# What does a non-punch-through drift layer cost in on-resistance?

**Question.** I am sizing the n-type drift layer of a vertical unipolar device for 3.3 kV in 4H-SiC. My layer is non-punch-through: at the blocking limit the field falls to zero just at the far face. I know that a somewhat thinner layer, with its doping readjusted, has less resistance at the same blocking voltage. How large is the penalty of my choice, and how does it depend on thickness in general? I'd like to see the whole derivation, including the range in which the formula holds.

---

**Answer.** Let $w$ be the layer thickness divided by the thickness of least resistance. With the blocking voltage and critical field held fixed,

$$\frac{R}{R_{\min}}=\frac{w^3}{3w-2},\qquad \frac23<w\le\frac43 .$$

Your layer sits at $w=4/3$, where the ratio is $32/27$: a penalty of 18.5 percent. Near the optimum the penalty is $3(w-1)^2$ to leading order. The derivation follows.

## 1. Premises and conventions

**Geometry.** Everything varies along one coordinate $x$. A metal barrier contact lies at $x=0$, the drift layer fills $0<x<W$, and a heavily doped n-type substrate begins at $x=W$. The drift layer has uniform donor density $N$ and permittivity $\varepsilon$. The metal and the substrate drop no voltage.

**Blocking.** The depleted part of the layer contains no mobile charge, and its edge is abrupt. The symbol $E(x)\ge 0$ denotes the magnitude of the field, which points from the substrate towards the metal. The blocking limit is reached when the largest field in the layer equals $E_c$. This critical field has the same value for every $N$ and $W$ considered. The blocking voltage $V$ is the full potential drop across the layer at that limit, with the built-in potential included.

**Conduction.** All donors are ionised, and the electron density equals $N$ through the whole thickness $W$. The low-field mobility $\mu$ is the same for every $N$ considered. The elementary charge is $q>0$. The resistance $R$ is the voltage drop across the drift layer divided by the current density, so its unit is resistance times area.

**Comparison.** Layers of different thickness are compared at the same $V$, $E_c$, $\varepsilon$ and $\mu$. For each $W$, the doping $N$ is chosen so that the blocking voltage is $V$.

## 2. The blocking voltage of a given layer

The field component along $+x$ is $-E$. Gauss's law in the depleted part therefore reads

$$\frac{d(-E)}{dx}=\frac{qN}{\varepsilon}\quad\Longrightarrow\quad \frac{dE}{dx}=-\frac{qN}{\varepsilon}.$$

The field decreases away from the metal, so its largest value is at $x=0$. At the blocking limit $E(0)=E_c$, and integration gives

$$E(x)=E_c-\frac{qN}{\varepsilon}x .$$

This line would reach zero at $x=\varepsilon E_c/(qN)$. There are two cases.

**Punch-through.** If $\varepsilon E_c/(qN)\ge W$, the whole layer is depleted. The blocking voltage is the area under the field from $0$ to $W$:

$$V=\int_0^W E\,dx=E_cW-\frac{qNW^2}{2\varepsilon}. \tag{1}$$

**Partial depletion.** If $\varepsilon E_c/(qN)<W$, the field ends inside the layer. The area is then that of a triangle with height $E_c$ and base $\varepsilon E_c/(qN)$:

$$V=\frac{\varepsilon E_c^2}{2qN}. \tag{2}$$

At the boundary between the cases, $N=\varepsilon E_c/(qW)$, both expressions equal $E_cW/2$. Each decreases strictly as $N$ increases. A layer of given thickness therefore reaches a prescribed $V$ at no more than one doping, and "readjusting the doping" is a well-defined operation.

The same monotonic behaviour sorts the layers by thickness. Equation (1) covers the voltages from $E_cW/2$ up to $E_cW$, where the upper end belongs to $N\to0$. Hence (1) applies with $N>0$ when

$$\frac{E_cW}{2}\le V<E_cW\quad\Longleftrightarrow\quad 1<\frac{E_cW}{V}\le 2. \tag{3}$$

For $E_cW/V>2$, equation (2) applies. For $E_cW/V\le 1$ no positive doping gives the required voltage.

## 3. The doping that holds the voltage

In the range (3), solve (1) for $N$:

$$N(W)=\frac{2\varepsilon\,(E_cW-V)}{qW^2}. \tag{4}$$

The numerator contains the difference between the rectangle $E_cW$ and the required area $V$. That difference is the voltage which the slope of the field may take away, and the slope is proportional to the doping.

## 4. The resistance and its minimum

In the on state a small field $E_{\rm on}$ drives the current density $J=q\mu N E_{\rm on}$, and the drop across the layer is $E_{\rm on}W$. Their ratio is

$$R=\frac{W}{q\mu N}. \tag{5}$$

Insert (4):

$$R(W)=\frac{W^3}{2\mu\varepsilon\,(E_cW-V)}. \tag{6}$$

The logarithmic derivative is

$$\frac{1}{R}\frac{dR}{dW}=\frac{3}{W}-\frac{E_c}{E_cW-V}.$$

It vanishes when $3(E_cW-V)=E_cW$, which gives

$$\frac{E_cW_0}{V}=\frac32. \tag{7}$$

The thickness $W_0$ lies inside the range (3), since $1<3/2<2$. At $W_0$ the difference $E_cW_0-V$ equals $V/2$, so (4) and (6) give

$$N_0=\frac{4\varepsilon E_c^2}{9qV},\qquad R_{\min}=\frac{W_0^3}{\mu\varepsilon V}=\frac{27V^2}{8\mu\varepsilon E_c^3}. \tag{8}$$

So far $W_0$ is a stationary point. Section 6 proves that it is the minimum, which justifies the name $R_{\min}$.

## 5. The ratio in terms of relative thickness

Put $W=wW_0$. Then

$$E_cW-V=\frac{3wV}{2}-V=\frac{V}{2}(3w-2).$$

Equation (6) becomes

$$R=\frac{w^3W_0^3}{\mu\varepsilon V(3w-2)},$$

and division by (8) gives

$$\boxed{\frac{R}{R_{\min}}=\frac{w^3}{3w-2}} \tag{9}$$

Since $E_cW/V=3w/2$, the range (3) becomes

$$\frac23<w\le\frac43 .$$

The quantities $V$, $E_c$, $\varepsilon$ and $\mu$ have all cancelled. The cancellation uses the premise that $E_c$ and $\mu$ do not change when the doping is readjusted.

Two companion results show what happens inside the layer. The doping (4), divided by $N_0$, is

$$\frac{N}{N_0}=\frac{3w-2}{w^2}. \tag{10}$$

The field at the far face follows from $E(W)=E_c-qNW/\varepsilon$ with (4):

$$\frac{E(W)}{E_c}=\frac{V}{E_cW/2}-1=\frac{4}{3w}-1. \tag{11}$$

At the optimum the far-face field is one third of $E_c$, so the field profile is a trapezoid. At $w=4/3$ it is zero, and the profile is a triangle. As $w$ approaches $2/3$ from above, the far-face field approaches $E_c$, the profile approaches a rectangle, the doping tends to zero and the resistance diverges.

## 6. The penalty, near the optimum and away from it

Define the penalty $p=R/R_{\min}-1$. From (9),

$$p=\frac{w^3-3w+2}{3w-2}.$$

The numerator factors, because $(w-1)^2(w+2)=w^3-3w+2$. Therefore

$$p=\frac{(w-1)^2(w+2)}{3w-2}. \tag{12}$$

For $w>2/3$ the factors $w+2$ and $3w-2$ are positive, so $p\ge0$, with equality at $w=1$ alone. This proves that $W_0$ gives the least resistance in the range (3).

Now write $w=1+\delta$. Equation (12) becomes

$$p=\frac{\delta^2(3+\delta)}{1+3\delta}=3\delta^2-\frac{8\delta^3}{1+3\delta}. \tag{13}$$

The second form is an identity: multiplying it by $1+3\delta$ gives $3\delta^2+9\delta^3-8\delta^3=3\delta^2+\delta^3$. As $\delta\to0$ the last term in (13) is of third order, so

$$p= 3(w-1)^2+O\big((w-1)^3\big). \tag{14}$$

The remainder in (13) also gives the sign of the error. For a layer thicker than the optimum, $\delta>0$, the quadratic overestimates the penalty. For a thinner layer, $-1/3<\delta<0$, it underestimates the penalty. Hence, for equal deviations $|\delta|<1/3$ on the two sides, the thin layer has the larger penalty.

The step from the full penalty (12) to its quadratic approximation (14) is plotted here against relative thickness, up to the non-punch-through endpoint, with $V$, $E_c$, $\varepsilon$ and $\mu$ held fixed. The two curves touch at the optimum $w=1$. The full penalty rises above the quadratic for thinner layers and stays below it for thicker ones.

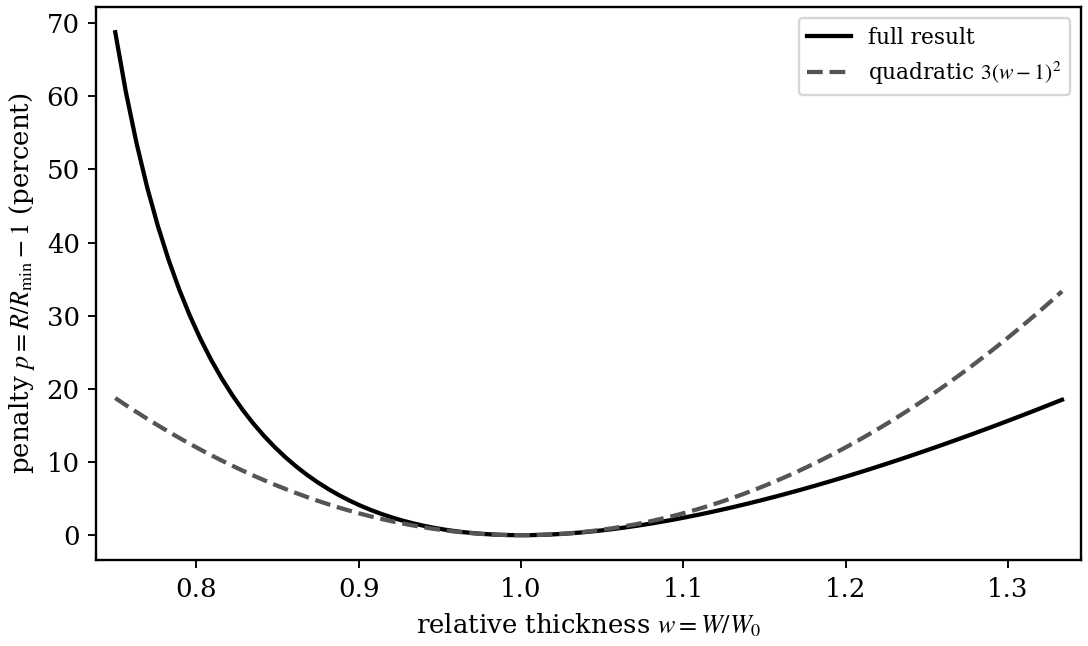

## 7. The non-punch-through endpoint

At $w=4/3$, (9) gives

$$\frac{R}{R_{\min}}=\frac{(4/3)^3}{3\,(4/3)-2}=\frac{32}{27},\qquad p=\frac{5}{27}. \tag{15}$$

The quadratic (14) would give $3\,(1/3)^2=1/3$ here. The true penalty is $5/9$ of that value, so the endpoint calls for (9) rather than its expansion.

The endpoint ratio can also be read as a competition between thickness and doping. Relative to the optimum, the layer is thicker by the factor $4/3$. By (10), its doping is higher by the factor $2/(4/3)^2=9/8$. Since $R\propto W/N$,

$$\frac{R}{R_{\min}}=\frac{4/3}{9/8}=\frac{32}{27}.$$

The higher doping recovers part of what the longer path costs, but not all of it.

The logarithmic slope of (10) makes this balance precise:

$$\frac{d\ln N}{d\ln W}=\frac{3w}{3w-2}-2=\frac{4-3w}{3w-2}. \tag{16}$$

Because $\ln R=\ln W-\ln N+\text{constant}$, the resistance is stationary where this slope equals 1. That condition gives $4-3w=3w-2$, or $w=1$, in agreement with (7). For $w<1$ the slope exceeds 1: extra thickness permits a more than proportional rise in doping, and the resistance falls. For $1<w<4/3$ the slope lies between 1 and 0: doping still rises, but less than in proportion to thickness, and the resistance grows. At $w=4/3$ the slope is zero. The non-punch-through layer thus has the highest doping in the range, although it doesn't have the lowest resistance.

## 8. What happens beyond the endpoint

For $w>4/3$ the field ends inside the layer, and (2) fixes the doping at

$$N=\frac{\varepsilon E_c^2}{2qV}=\frac98N_0,$$

independently of $W$. Added thickness stays undepleted at the blocking limit, and in the on state it adds series resistance. From (5),

$$\frac{R}{R_{\min}}=\frac{w}{9/8}=\frac{8w}{9},\qquad w\ge\frac43. \tag{17}$$

At $w=4/3$ this equals $32/27$, so it joins (9) continuously. The slopes agree too. Differentiating (9) gives

$$\frac{d}{dw}\frac{w^3}{3w-2}=\frac{6w^2(w-1)}{(3w-2)^2}, \tag{18}$$

which is $8/9$ at $w=4/3$. The upper limit of (9) is therefore a change of formula without a jump or a kink. Equation (17) exceeds 1 throughout its range, so the optimum $w=1$ is the minimum over all uniform layers that satisfy the premises, not merely over the punch-through ones.

## 9. The thickness window for an allowed penalty

The result can be turned round: which thicknesses keep $R$ at or below $aR_{\min}$, for a chosen $a$ with $1<a\le32/27$? By (18), the ratio falls for $w<1$ and rises for $w>1$. The window is therefore bounded by the two solutions of $R/R_{\min}=a$, or

$$w^3-3aw+2a=0. \tag{19}$$

The left side is $(2/3)^3>0$ at $w=2/3$, $1-a<0$ at $w=1$, and $(4/3)^3-2a\ge0$ at $w=4/3$. There is thus one root in $(2/3,1)$ and one in $(1,4/3]$. The three roots sum to zero, because (19) has no quadratic term, so the third root is negative.

Substitute $w=2\sqrt a\cos\varphi$ and use $4\cos^3\varphi-3\cos\varphi=\cos3\varphi$. Equation (19) becomes $\cos3\varphi=-1/\sqrt a$. With

$$\varphi_a=\frac13\arccos\!\left(-\frac1{\sqrt a}\right),$$

which lies between $\pi/6$ and $\pi/3$, the two positive roots are

$$w_{\rm thick}=2\sqrt a\cos\varphi_a,\qquad w_{\rm thin}=2\sqrt a\cos\!\left(\varphi_a-\frac{2\pi}{3}\right). \tag{20}$$

The second angle lies between $-\pi/2$ and $-\pi/3$, so its cosine is positive and smaller than the first. This identifies which root is which.

For the endpoint penalty, $a=32/27$, one root is known to be $4/3$, and (19) factors as

$$\left(w-\frac43\right)\left(w^2+\frac43w-\frac{16}{9}\right)=0.$$

The positive root of the quadratic factor is

$$w_{\rm thin}=\frac23\left(\sqrt5-1\right). \tag{21}$$

A punch-through layer with this relative thickness, 0.824, has the same resistance as the non-punch-through layer. Every thickness between the two has less.

## 10. Numerical illustration: the 3.3 kV design

Take a model drift layer for your design, with $V$ = 3300 V. The material parameters are assumed: a critical field of 2 × 10⁶ V/cm, a relative permittivity of 10 and an electron mobility of 900 cm²/(V s). The thicknesses, dopings and resistances below belong to this model, while their ratios follow from the premises alone.

Equation (7) gives the optimum thickness, (4) the doping, (11) the far-face field and (5) the resistance:

| Quantity | Thin partner | Optimum | Non-punch-through |
|---|---|---|---|
| $w$ | 0.824 | 1 | 4/3 |
| $W$ (µm) | 20.4 | 24.8 | 33 |
| $N$ (cm⁻³) | 2.07 × 10¹⁵ | 2.98 × 10¹⁵ | 3.35 × 10¹⁵ |
| $E(W)/E_c$ | 0.618 | 1/3 | 0 |
| $R$ (mΩ cm²) | 6.83 | 5.77 | 6.83 |

All three layers block the same voltage with the same critical field. Moving from the non-punch-through layer to the optimum removes 8.25 µm of thickness and lowers the drift resistance by 1.07 mΩ cm². Measured against the optimum, your endpoint design carries a penalty of 18.5 percent.